# Phase noise from white noise: the impulse-sensitivity formula

## Statement and conventions

A five-stage CMOS inverter ring oscillates at angular frequency $\omega_0$ with period $T_0=2\pi/\omega_0$. The fundamental of its output is

$$v(t)=A\cos[\omega_0t+\phi(t)],$$

where $\phi$ is the excess phase and a positive $\phi$ is an advance. A white current noise $i(t)$, here the channel noise of one stage, is injected into one node.

- $S_i$ is the **one-sided** density of $i$, in A²/Hz: the mean-square current in a band $\delta f$ at positive frequency is $S_i\,\delta f$.
- $q_{\max}=CV$ is the node capacitance times the full voltage swing.
- $\Gamma(\omega_0t)$ is the impulse sensitivity function (ISF), dimensionless and $2\pi$-periodic. A small charge $\Delta q$ injected at time $t$ leaves a lasting phase step $\Delta\phi=\Gamma(\omega_0t)\,\Delta q/q_{\max}$.
- $\Gamma_{\rm rms}^2=\frac{1}{2\pi}\int_0^{2\pi}\Gamma^2(x)\,dx$.
- $\mathcal L(\Delta\omega)$ is the power in one sideband, per hertz, at angular offset $\Delta\omega>0$ from the carrier, divided by the carrier power.

Adding the phase steps from all injected charge gives the common starting point:

$$\phi(t)=\frac{1}{q_{\max}}\int_0^t\Gamma(\omega_0s)\,i(s)\,ds .$$

The result to be derived, for offsets far below $\omega_0$ and far above the linewidth, is

$$\boxed{\;\mathcal L(\Delta\omega)=\frac{\Gamma_{\rm rms}^2\,S_i}{2\,q_{\max}^2\,\Delta\omega^2}\;}$$

## Route 1: noise tones and sidebands

**Expand the ISF.** Write

$$\Gamma(x)=a_0+\sum_{n\ge1}a_n\cos(nx+\theta_n),\qquad \Gamma_{\rm rms}^2=a_0^2+\tfrac12\sum_{n\ge1}a_n^2 .$$

The second equality is Parseval's theorem.

**Expand the noise.** Represent $i(t)$ by tones spaced $\delta f$ apart, with independent, uniformly distributed phases. A tone of amplitude $I$ has mean square $I^2/2$, so $I^2=2S_i\,\delta f$.

**Convert a tone to phase.** Take a tone near harmonic $n\ge1$, at $n\omega_0\pm\Delta\omega$, with phase $\psi$. Its product with the $n$th ISF term contains the slow part

$$\tfrac12 I a_n\cos(\pm\Delta\omega\,t+\psi-\theta_n).$$

The other products oscillate near nonzero multiples of $\omega_0$. Integration divides them by frequencies of order $\omega_0$ and the slow part by $\Delta\omega$, so for $\Delta\omega\ll\omega_0$ the slow part is kept. It produces a sinusoidal phase of amplitude

$$\phi_n=\frac{I a_n}{2q_{\max}\Delta\omega}.$$

A tone at $\Delta\omega$ itself acts through $a_0$. No factor $\tfrac12$ arises from a product of cosines, and the amplitude is $\phi_0=Ia_0/(q_{\max}\Delta\omega)$. The integration constants shift the carrier phase and do not contribute at offset $\Delta\omega$.

**Convert phase to sidebands.** For a small phase $\phi_p\sin(\Delta\omega\,t+\chi)$, expansion to first order gives

$$v\simeq A\cos\omega_0t+\frac{A\phi_p}{2}\Big\{\cos[(\omega_0+\Delta\omega)t+\chi]-\cos[(\omega_0-\Delta\omega)t-\chi]\Big\}.$$

Each sideband has power $\phi_p^2/4$ relative to the carrier.

**Add the powers.** The tones have independent phases, so their cross terms average to zero. Each harmonic $n\ge1$ receives two tones, one above and one below $n\omega_0$. The low-frequency term receives one. Hence

$$\mathcal L\,\delta f=\frac14\,\frac{2S_i\,\delta f\,a_0^2}{q_{\max}^2\Delta\omega^2}
+\sum_{n\ge1}2\cdot\frac14\,\frac{2S_i\,\delta f\,a_n^2}{4q_{\max}^2\Delta\omega^2}.$$

Collecting the factors,

$$\mathcal L=\frac{S_i}{2q_{\max}^2\Delta\omega^2}\left(a_0^2+\tfrac12\sum_{n\ge1}a_n^2\right)=\frac{\Gamma_{\rm rms}^2S_i}{2q_{\max}^2\Delta\omega^2}.$$

## Route 2: phase diffusion and the carrier's correlation

This route uses neither the Fourier series of $\Gamma$ nor the small-phase expansion of the carrier.

**Find the charge variance.** The charge delivered during a time $\tau$ is the current integrated over a rectangular window. The magnitude of that window's transfer function is $|\sin(\pi f\tau)/(\pi f)|$. Therefore

$$\langle\Delta q^2\rangle=\int_0^\infty S_i\,\frac{\sin^2(\pi f\tau)}{(\pi f)^2}\,df=\frac{S_i\tau}{2}.$$

For white Gaussian noise, charges delivered in separate intervals are independent.

**Find the phase variance.** Weight each small interval by $\Gamma/q_{\max}$ and add the variances. For $\tau>0$,

$$\sigma^2(t,\tau)=\langle[\phi(t+\tau)-\phi(t)]^2\rangle=\frac{S_i}{2q_{\max}^2}\int_t^{t+\tau}\Gamma^2(\omega_0s)\,ds .$$

Each complete period contributes $DT_0$, where

$$D=\frac{\Gamma_{\rm rms}^2S_i}{2q_{\max}^2}.$$

Thus $\sigma^2=D\tau+\rho(t,\tau)$. The ripple $\rho$ comes from the incomplete period. Over that remainder both the integral and its linear replacement lie between 0 and $DT_0$, so $|\rho|\le DT_0$. Its average over $t$ is zero. The average of $e^{-\rho/2}$ over $t$ consequently differs from 1 at second order in $DT_0$, and this difference is dropped for $DT_0\ll1$.

**Find the carrier's correlation.** The phase increment is Gaussian with zero mean, so $\langle\cos\Delta\phi\rangle=e^{-\sigma^2/2}$ and $\langle\sin\Delta\phi\rangle=0$. In the product $v(t)v(t+\tau)$, the term containing the sum of the two phases vanishes in a long average over $t$. The term containing their difference leaves

$$R(\tau)=\frac{A^2}{2}\cos(\omega_0\tau)\,e^{-D|\tau|/2}.$$

**Find the spectrum.** The one-sided density of $v$ is $2\int_{-\infty}^{\infty}R(\tau)\cos(\omega\tau)\,d\tau$. Set $\omega=\omega_0+\Delta\omega$. For $\Delta\omega\ll\omega_0$, drop the part centred at $-\omega_0$. Division by the carrier power $A^2/2$ gives

$$\mathcal L(\Delta\omega)=\int_{-\infty}^{\infty}e^{-D|\tau|/2}\cos(\Delta\omega\,\tau)\,d\tau=\frac{D}{\Delta\omega^2+D^2/4}.$$

For $\Delta\omega\gg D/2$ this becomes $D/\Delta\omega^2$, which is the boxed formula.

The Lorentzian integrates to 1 over both sides of the carrier, with $df=d\Delta\omega/2\pi$. Phase diffusion therefore spreads the carrier power without changing its total.

## What each route assumes

**Both routes** assume that:

- injected charge changes the phase linearly, with $\Gamma$ evaluated at the unperturbed phase $\omega_0t$;
- the source is white, with a density that is constant over the cycle;
- $\mathcal L$ counts phase fluctuations of the fundamental, with $A$ held constant;
- $\Delta\omega\ll\omega_0$.

**Route 1** also assumes a small phase excursion throughout the observed record. The record must be long compared with $1/\Delta\omega$ to resolve the offset, and short compared with $1/D$ to keep the accumulated phase small. Both conditions can be met when $\Delta\omega\gg D$. The route needs uncorrelated noise tones, but its power sum does not require a Gaussian current.

**Route 2** also assumes Gaussian noise and $DT_0\ll1$. The total accumulated phase may be large. The condition $\Delta\omega\gg D/2$ enters at the last step, where the Lorentzian is reduced to its tail.

## Worked case: one node of the ring

**Model.** Each inverter starts to switch when its input first crosses half the swing. Its output then moves from rail to rail at constant current $I_d$, taking $t_r=q_{\max}/I_d$. The stage delay is $t_r/2$. An edge must pass through all $N$ stages twice per period, so $T_0=2N(t_r/2)=Nt_r$.

**ISF.** Charge arriving on a rising node before its half-swing crossing advances that crossing by $\Delta q/I_d$. Every later edge inherits the advance. The phase step is

$$\Delta\phi=\frac{\omega_0\Delta q}{I_d}=\omega_0t_r\,\frac{\Delta q}{q_{\max}}=\frac{2\pi}{N}\,\frac{\Delta q}{q_{\max}} .$$

On a falling node the sign reverses. After the crossing, the next stage has already been triggered, and the model restores the node to its rail before its next transition, so $\Gamma=0$ there. The two sensitive windows each last $t_r/2$ and together fill a fraction $1/N$ of the period:

$$\Gamma_{\rm rms}^2=\frac1N\left(\frac{2\pi}{N}\right)^2=\frac{4\pi^2}{N^3}.$$

Noise outside these windows is multiplied by zero. In this model the density therefore needs to be constant within the windows, while its value elsewhere has no effect on the phase.

**Numbers.** The model ring has $N=5$ and a temperature of 300 K. The assumed node capacitance is 2 fF, the assumed swing 0.8 V and the assumed switching current 100 µA. The channel noise is modelled as $S_i=4k_BT\gamma g_m$, with an assumed noise factor $\gamma$ of 1 and an assumed transconductance $g_m$ of 0.5 mA/V.

| Quantity | Value |
|---|---|
| $q_{\max}$ | 1.60 fC |
| $\omega_0/2\pi$ | 12.5 GHz |
| $\Gamma_{\rm rms}$ | 0.562 |
| $S_i$ | 8.28 × 10⁻²⁴ A²/Hz |
| $D$ | 5.11 × 10⁵ rad²/s |
| $DT_0$ | 4.09 × 10⁻⁵ |
| $D/(2\Delta\omega)$ at 10 MHz offset | 0.00407 |
| $\mathcal L$ at 10 MHz offset | -98.9 dBc/Hz |

Here dBc/Hz denotes $10\log_{10}(\mathcal L\times1\,\text{Hz})$. The offset in hertz is multiplied by $2\pi$ before it enters the formula.

The offset frequency $\Delta\omega/2\pi$ is varied in the plot of $\mathcal L$, which compares the full Lorentzian of Route 2 with the boxed formula for noise at one node, all other parameters of the model ring being held at the values above. The two curves merge at large offsets. At $\Delta\omega=D/2$, an offset of 40.7 kHz, the boxed formula is already 3.0 dB too high, and closer to the carrier it keeps rising while the Lorentzian levels off.

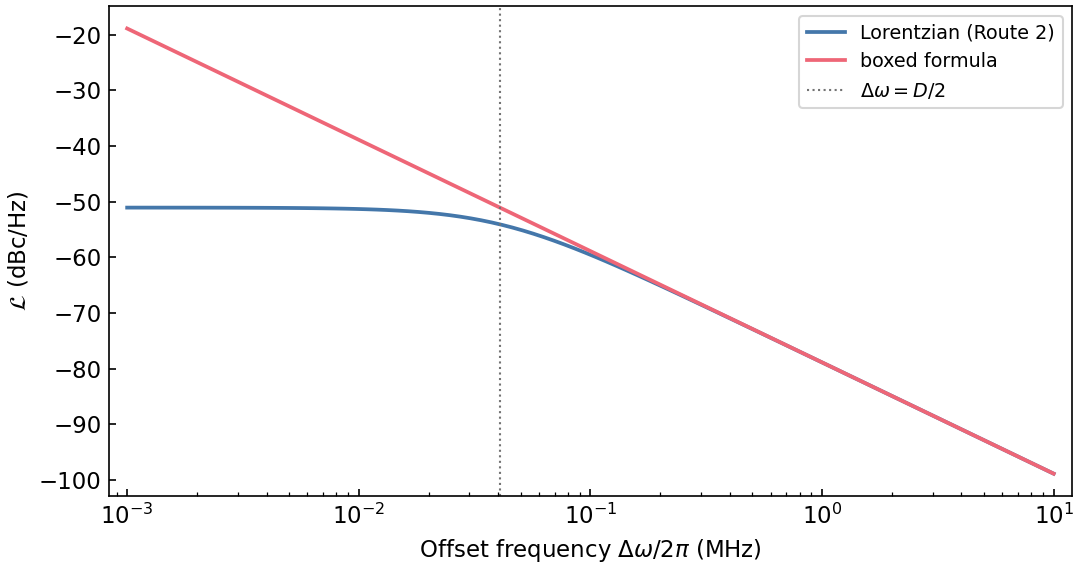

**Timing check.** Diffusion gives an rms one-period jitter of $\sqrt{DT_0}/\omega_0$, which is 81.4 fs. Direct counting gives the same value: the two windows collect a charge variance $S_it_r/2$, and division by $I_d^2$ turns it into a timing variance,

$$\sigma_T^2=\frac{S_i\,t_r}{2I_d^2}.$$

This is the contribution of one node. If all five nodes carry independent noise of equal density, their phase variances add. Then $D$ is five times larger, and $\mathcal L$ in the far-offset range rises by 7.0 dB.